An insulated-gate transistor can be switched off by a thicker gate insulator or by a larger reverse bias $V_{SB}$ between source and body. A map of the two shows how one trades against the other. This one comes from a long-channel model of an n-channel transistor in a made-up semiconductor; $V_T$ is the threshold gate voltage.

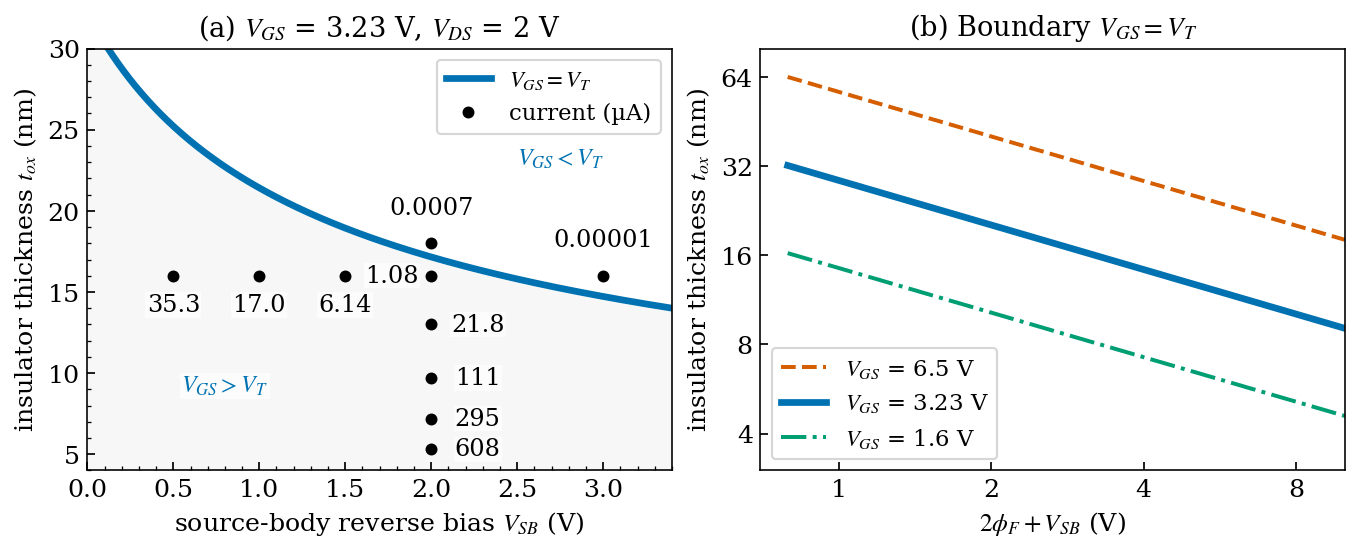

**1. Cross the boundary.** In (a), climb the column of points at $V_{SB}=2$ V. Compare the current labels just below and just above the blue curve: 2 nm of insulator costs a factor of about 1500. The current above the curve is small, but not zero. (For the points at 6 µA and more, the model omits degeneracy and quantisation, which matter there.)

**2. Find the power law.** Panel (b) redraws the boundary on logarithmic axes, with $2\phi_F=0.79$ V, the band bending at threshold without body bias, added to $V_{SB}$. Follow the blue line from 1 to 4 V on the horizontal axis: the sum quadruples. What happens to the thickness? The slope is $-\tfrac12$, so

$$t_{ox}\sqrt{2\phi_F+V_{SB}}=\text{constant}$$

at fixed gate voltage $V_{GS}$. The depletion charge under the gate grows as the square root of the band bending, and the voltage across the insulator is proportional to charge times thickness.

**3. Compare the lines.** Their vertical spacing shows what gate voltage buys. At threshold the insulator carries $V_{GS}-V_{FB}-2\phi_F$. Here the flat-band voltage $V_{FB}=-0.86$ V nearly cancels $2\phi_F$, so doubling $V_{GS}$ almost doubles the allowed thickness. With another gate material, that simple proportion could fail while the slope stayed the same.

**4. Use it on a line not drawn.** At some other gate voltage, a 24 nm insulator on the same body is at threshold with $V_{SB}=0$. Which $V_{SB}$ brings a 12 nm insulator to threshold at that gate voltage? One point and the slope are enough. Half the thickness needs four times the sum, which starts at 0.79 V. Subtract 0.79 V from the new sum, and you should get about 2.4 V.

Timing: the calculation behind this needed 0.14 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
